# Inelastic and superelastic terms and the Klein-Rosseland relation

An electron that excites a molecule loses a quantum $u$, and an electron that de-excites one gains it. The derivation below links the two cross sections, writes both processes as one exchange term, finds the distributions for which that term vanishes, and determines the shape of the distribution between successive quanta at zero field.

## 1. Premises and conventions

1. The gas is uniform and has no electric field. Electrons are not created, lost or in collision with one another. Their velocity distribution is isotropic.
2. Molecules have two levels, lower $l$ and upper $u$, separated by the energy $u>0$. Their statistical weights are $g_l,g_u$ and their total number densities $N_l,N_u$ are held fixed, with $N=N_l+N_u$.
3. Excitation has the cross section $\sigma_{\rm exc}$ and de-excitation by electrons (a superelastic collision) has $\sigma_{\rm sup}$. Both are integrated over angle, averaged over the initial states and summed over the final states of the level. The argument is the electron energy before the collision. In these collisions the molecule is treated as infinitely heavy, so that the electron energy changes by exactly $u$.
4. $\sigma_{\rm exc}(\varepsilon)=0$ for $\varepsilon<u$, and $\sigma_{\rm sup}(\varepsilon)>0$ for $\varepsilon>0$.

The fraction of electrons with energy in $d\varepsilon$ is $\sqrt{\varepsilon}\,F_0(\varepsilon)\,d\varepsilon$, with

$$\int_0^\infty \sqrt{\varepsilon}\,F_0(\varepsilon)\,d\varepsilon=1 .$$

Thus $\sqrt\varepsilon F_0$ is the electron energy distribution function (EEDF), while $F_0$ is proportional to the density in velocity space. The electron speed is $v=\gamma\sqrt\varepsilon$ with $\gamma=\sqrt{2/m}$, where $m$ is the electron mass.

## 2. The Klein-Rosseland relation

Per electron, the rate of excitations by electrons in $d\varepsilon$ is density times cross section times speed times the fraction of electrons:

$$N_l\,\sigma_{\rm exc}(\varepsilon)\,\gamma\sqrt\varepsilon\;\sqrt\varepsilon F_0(\varepsilon)\,d\varepsilon
=\gamma N_l\,\varepsilon\,\sigma_{\rm exc}(\varepsilon)F_0(\varepsilon)\,d\varepsilon .$$

These electrons arrive at $\varepsilon'=\varepsilon-u$. The reverse transitions start at $\varepsilon'$ and have the rate $\gamma N_u\,\varepsilon'\sigma_{\rm sup}(\varepsilon')F_0(\varepsilon')\,d\varepsilon'$, where $d\varepsilon'=d\varepsilon$.

Now put electrons and molecules in thermal equilibrium at temperature $T$. The principle of detailed balance states that each transition then occurs as often as its reverse:

$$N_l\,\varepsilon\,\sigma_{\rm exc}(\varepsilon)F_0(\varepsilon)
=N_u(\varepsilon-u)\,\sigma_{\rm sup}(\varepsilon-u)F_0(\varepsilon-u).$$

In equilibrium the Maxwell and Boltzmann distributions give

$$\frac{F_0(\varepsilon-u)}{F_0(\varepsilon)}=e^{u/kT},\qquad
\frac{N_u}{N_l}=\frac{g_u}{g_l}\,e^{-u/kT}.$$

The two exponentials cancel on insertion, which leaves, for $\varepsilon\ge u$,

$$\boxed{\,g_l\,\varepsilon\,\sigma_{\rm exc}(\varepsilon)=g_u\,(\varepsilon-u)\,\sigma_{\rm sup}(\varepsilon-u)\,}$$

The temperature has dropped out. The cross sections describe a single collision and do not depend on how electrons and levels are populated, so the relation also holds away from equilibrium.

## 3. The pair of collision terms

The EEDF at $\varepsilon$ gains electrons that fall from $\varepsilon+u$ and electrons that rise from $\varepsilon-u$. It loses electrons that excite or de-excite a molecule. Hence

$$\begin{aligned}
C(\varepsilon)\equiv\frac{\partial(\sqrt\varepsilon F_0)}{\partial t}
=\gamma N_l\big[&(\varepsilon+u)\sigma_{\rm exc}(\varepsilon+u)F_0(\varepsilon+u)-\varepsilon\sigma_{\rm exc}(\varepsilon)F_0(\varepsilon)\big]\\
+\gamma N_u\big[&(\varepsilon-u)\sigma_{\rm sup}(\varepsilon-u)F_0(\varepsilon-u)-\varepsilon\sigma_{\rm sup}(\varepsilon)F_0(\varepsilon)\big],
\end{aligned}$$

where terms with the argument $\varepsilon-u<0$ are zero.

Collect the traffic between $\varepsilon$ and $\varepsilon+u$ into a net upward rate per unit energy,

$$W(\varepsilon)=\gamma\big[N_u\,\varepsilon\sigma_{\rm sup}(\varepsilon)F_0(\varepsilon)-N_l(\varepsilon+u)\sigma_{\rm exc}(\varepsilon+u)F_0(\varepsilon+u)\big],$$

with $W(\varepsilon)=0$ for $\varepsilon<0$. Comparison of the four terms gives

$$C(\varepsilon)=W(\varepsilon-u)-W(\varepsilon).$$

The Klein-Rosseland relation, written at $\varepsilon+u$, reads $(\varepsilon+u)\sigma_{\rm exc}(\varepsilon+u)=(g_u/g_l)\,\varepsilon\sigma_{\rm sup}(\varepsilon)$. It removes the excitation cross section:

$$W(\varepsilon)=\gamma N_l\frac{g_u}{g_l}\,\varepsilon\,\sigma_{\rm sup}(\varepsilon)\,\big[r\,F_0(\varepsilon)-F_0(\varepsilon+u)\big],
\qquad r\equiv\frac{N_u\,g_l}{N_l\,g_u}.$$

The excitation temperature $T_{\rm exc}$ is defined by the Boltzmann formula for the actual populations, $N_u/N_l=(g_u/g_l)e^{-u/kT_{\rm exc}}$. Therefore

$$r=e^{-u/kT_{\rm exc}} .$$

From here on $0<r<1$, so $T_{\rm exc}$ is positive and finite.

**Number and energy.** For $F_0$ that decreases fast enough for the integrals to converge, a shift of the integration variable gives

$$\int_0^\infty C\,d\varepsilon=0,\qquad
\int_0^\infty\varepsilon\,C\,d\varepsilon
=\int_0^\infty(\varepsilon+u)W\,d\varepsilon-\int_0^\infty\varepsilon W\,d\varepsilon
=u\int_0^\infty W\,d\varepsilon .$$

The exchange conserves electrons, and each net upward transition supplies $u$. If $F_0\propto e^{-\varepsilon/kT_e}$, the bracket in $W$ equals $F_0(\varepsilon)\,(e^{-u/kT_{\rm exc}}-e^{-u/kT_e})$. The electrons then gain energy when $T_e<T_{\rm exc}$ and lose it when $T_e>T_{\rm exc}$.

## 4. Where the pair vanishes

Suppose that $C(\varepsilon)=0$ at every energy. For $0<\varepsilon<u$ the term $W(\varepsilon-u)$ is zero, so $W(\varepsilon)=0$. In the next interval $W(\varepsilon)=W(\varepsilon-u)=0$, and so on upward by induction. Since $\varepsilon\sigma_{\rm sup}(\varepsilon)>0$, the bracket in $W$ must vanish:

$$\boxed{\,\frac{F_0(\varepsilon+u)}{F_0(\varepsilon)}=\frac{N_u\,g_l}{N_l\,g_u}=e^{-u/kT_{\rm exc}}\,}$$

Conversely, this condition makes $W$ and hence $C$ zero. The quantity that falls by this factor is $F_0$. The EEDF changes by

$$\frac{\sqrt{\varepsilon+u}\,F_0(\varepsilon+u)}{\sqrt{\varepsilon}\,F_0(\varepsilon)}=r\sqrt{\frac{\varepsilon+u}{\varepsilon}} .$$

The condition connects energies that differ by whole quanta. Write $\varepsilon=x+nu$ with $0\le x<u$ and $n=0,1,2,\dots$. The general solution is

$$F_0(x+nu)=r^n\,h(x),$$

with any non-negative function $h$ that can be normalised. The exchange alone therefore does not select a Maxwellian, nor does it fix the shape within one quantum.

What it does preserve is the population of each ladder of energies $x,x+u,x+2u,\dots$. Summing $C$ over a ladder makes successive $W$ cancel, provided that $W\to0$ at high energy. So

$$P(x)=\sum_{n=0}^\infty\sqrt{x+nu}\,F_0(x+nu)$$

is constant in time. The stationary state with the same $P$ as the initial state has

$$h(x)=\frac{P(x)}{\sum_{n=0}^\infty r^n\sqrt{x+nu}} .$$

Without another process, the shape within one quantum is thus inherited from the initial distribution. 

## 5. Weak elastic loss fixes the shape

Add elastic collisions with molecules of finite mass $M$ that are at rest. To leading order in $m/M$ the electron keeps its momentum magnitude $p$ and is deflected by $\theta$. The molecule receives the squared momentum $2p^2(1-\cos\theta)$ and hence the energy

$$\frac{2p^2(1-\cos\theta)}{2M}=\frac{2m}{M}(1-\cos\theta)\,\varepsilon .$$

Let $\sigma_m=\int(1-\cos\theta)\,d\sigma$ be the momentum-transfer cross section, assumed equal for both levels and independent of energy. The average energy loss rate is

$$-\frac{d\varepsilon}{dt}=N\sigma_m\,\gamma\sqrt\varepsilon\;\frac{2m}{M}\,\varepsilon .$$

To first order in $m/M$ this is a continuous drift down the energy axis. Multiplication by $\sqrt\varepsilon F_0$ gives the downward flux $G(\varepsilon)F_0(\varepsilon)$ with

$$G(\varepsilon)=\frac{2m}{M}N\gamma\sigma_m\,\varepsilon^2 .$$

The stationary equation is

$$0=W(\varepsilon-u)-W(\varepsilon)+\frac{d}{d\varepsilon}\big[G(\varepsilon)F_0(\varepsilon)\big].$$

**Sum over a ladder.** Put $\varepsilon=x+nu$ and sum over $n$. The exchange terms cancel as before, and

$$\frac{d}{dx}\sum_{n=0}^\infty G(x+nu)F_0(x+nu)=0
\quad\Longrightarrow\quad
\sum_{n=0}^\infty G(x+nu)F_0(x+nu)=K,$$

with $K$ independent of $x$.

**Leading order.** Treat $2m/M$ as a small parameter at fixed densities and cross sections, and let $F_0$ have a regular expansion in it. At zeroth order the stationary equation contains the exchange alone, so $F_0(x+nu)=r^nh(x)$ by Section 4. Insert this into the ladder sum and use $s=x/u$:

$$h(x)\propto\frac{1}{A(s)},\qquad A(s)=\sum_{n=0}^\infty r^n(s+n)^2 .$$

The sums needed are

$$\sum_n r^n=\frac{1}{1-r},\qquad \sum_n n\,r^n=\frac{r}{(1-r)^2},\qquad \sum_n n^2r^n=\frac{r(1+r)}{(1-r)^3}.$$

Expanding the square and then completing it,

$$A(s)=\frac{1}{1-r}\left[s^2+\frac{2rs}{1-r}+\frac{r(1+r)}{(1-r)^2}\right]
=\frac{(s+s_0)^2+q^2}{1-r},$$

$$s_0=\frac{r}{1-r},\qquad q=\frac{\sqrt r}{1-r}.$$

The distribution is therefore

$$\boxed{\,F_0\big((s+n)u\big)=F_0(0)\,r^n\,\frac{s_0^2+q^2}{(s+s_0)^2+q^2},\qquad 0\le s<1\,}$$

At the upper end of the interval $A(1)=A(0)/r$, so $F_0$ joins the next interval continuously.

**Energy balance.** Integration of the ladder sum over $0<x<u$ gives the total elastic loss $\int_0^\infty GF_0\,d\varepsilon=Ku$. In the stationary state this equals the gain $u\int_0^\infty W\,d\varepsilon$ of Section 3. Thus $K$ is the net number of upward transitions per electron and unit time, and the energy they supply passes to the molecules as recoil.

## 6. Plateaus spaced by the quantum

The logarithmic decay of $F_0$ per quantum is

$$\Lambda(s)=-u\,\frac{d\ln F_0}{d\varepsilon}=\frac{2(s+s_0)}{(s+s_0)^2+q^2}.$$

With $z=s+s_0$, the function $2z/(z^2+q^2)$ rises for $z<q$ and falls for $z>q$. Its maximum lies at

$$s_{\max}=q-s_0=\frac{\sqrt r}{1+\sqrt r},$$

which is inside the interval. Its minimum over the interval must lie at an end, and both ends give the same value. Set $y=u/kT_{\rm exc}$, so that $r=e^{-y}$. Then

$$\Lambda_{\min}=\frac{2(1-r)}{1+r}=2\tanh\frac y2,\qquad
\Lambda_{\max}=\frac1q=\frac{1-r}{\sqrt r}=2\sinh\frac y2 .$$

The mean of $\Lambda$ over one quantum is $\ln(1/r)=y$. Because $\tanh(y/2)<y/2<\sinh(y/2)$ for $y>0$,

$$\Lambda_{\min}<\frac{u}{kT_{\rm exc}}<\Lambda_{\max}.$$

On a logarithmic plot $F_0$ is flattest at $\varepsilon=u,2u,3u,\dots$ and steeper in between. These flatter parts are the superelastic plateaus. Since $\Lambda_{\min}<2$ while the mean $y$ grows without bound as $r\to0$, they become flatter relative to the mean decay as the upper level is emptied. For $y\to0$ the ratio $\Lambda_{\min}/y$ tends to 1 and the steps disappear.

## 7. Illustration: singlet delta oxygen

Take O$_2$ with its singlet delta level at $u=$ 0.98 eV and with 10 percent of the molecules in that level. The rest are in the ground level. The model assumes the weights $g_l=$ 3 for the ground level and $g_u=$ 2 for the singlet delta level. It keeps the premises above, including molecules at rest and a constant $\sigma_m$.

**Cross sections.** For an electron that excites the molecule at $\varepsilon=$ 2 eV, the reverse collision starts at 1.02 eV. The Klein-Rosseland relation gives

$$\frac{\sigma_{\rm sup}(\varepsilon-u)}{\sigma_{\rm exc}(\varepsilon)}=\frac{g_l\,\varepsilon}{g_u(\varepsilon-u)}=$$ 2.94.

**Populations.** The population ratio is $N_u/N_l=$ 0.111, so that $r=(g_l/g_u)N_u/N_l=$ 0.167. From $kT_{\rm exc}=u/\ln(1/r)$ follows $kT_{\rm exc}=$ 0.547 eV, or $T_{\rm exc}=$ 6350 K.

**Fall per quantum.** $F_0$ is multiplied by 0.167 for each added quantum and by 0.00463 for three quanta. Between 0.5 eV and 1.48 eV the EEDF is multiplied by 0.287, which is larger because of the factor $\sqrt{(\varepsilon+u)/\varepsilon}$.

**Shape within the first quantum.** The boxed result of Section 5 is compared here with the exponential $e^{-\varepsilon/kT_{\rm exc}}$, which has the same fall per quantum.

| $\varepsilon/u$ | $\varepsilon$ (eV) | $F_0(\varepsilon)/F_0(0)$ | $e^{-\varepsilon/kT_{\rm exc}}$ |
|---|---|---|---|
| 0 | 0 | 1 | 1 |
| 1/4 | 0.245 | 0.633 | 0.639 |
| 1/2 | 0.490 | 0.384 | 0.408 |
| 3/4 | 0.735 | 0.245 | 0.261 |
| 1 | 0.980 | 0.167 | 0.167 |

**Plateaus.** The decay rate $-d\ln F_0/d\varepsilon$ is 1.46 eV$^{-1}$ at each multiple of $u$. It reaches 2.08 eV$^{-1}$ at a distance of 0.284 eV above each multiple, and its mean is $1/kT_{\rm exc}=$ 1.83 eV$^{-1}$. At this population the plateaus are therefore inclined shoulders, whose smallest slope is 0.797 of the mean slope, and they repeat every 0.98 eV.

The faint shoulders at the multiples of $u$ become distinct plateaus when the share of molecules in the singlet delta level is lowered from 10 percent to 1 percent. For each population, $F_0(\varepsilon)/F_0(0)$ from the boxed result of Section 5 is plotted with the exponential $e^{-\varepsilon/kT_{\rm exc}}$, which it meets at every multiple of $u$. The quantum $u=$ 0.98 eV and the weights $g_l=$ 3 and $g_u=$ 2 are held fixed.

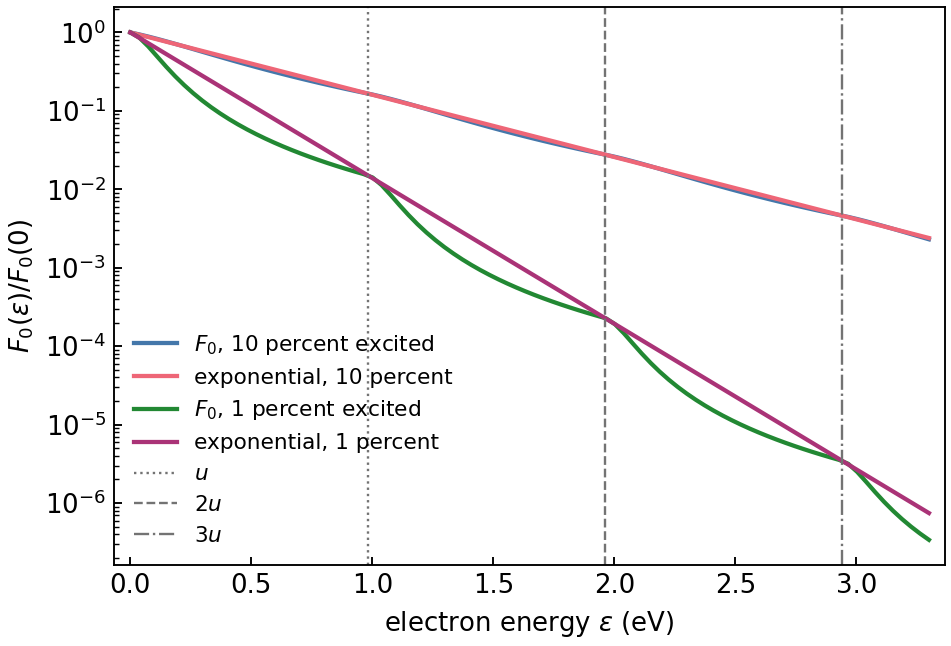

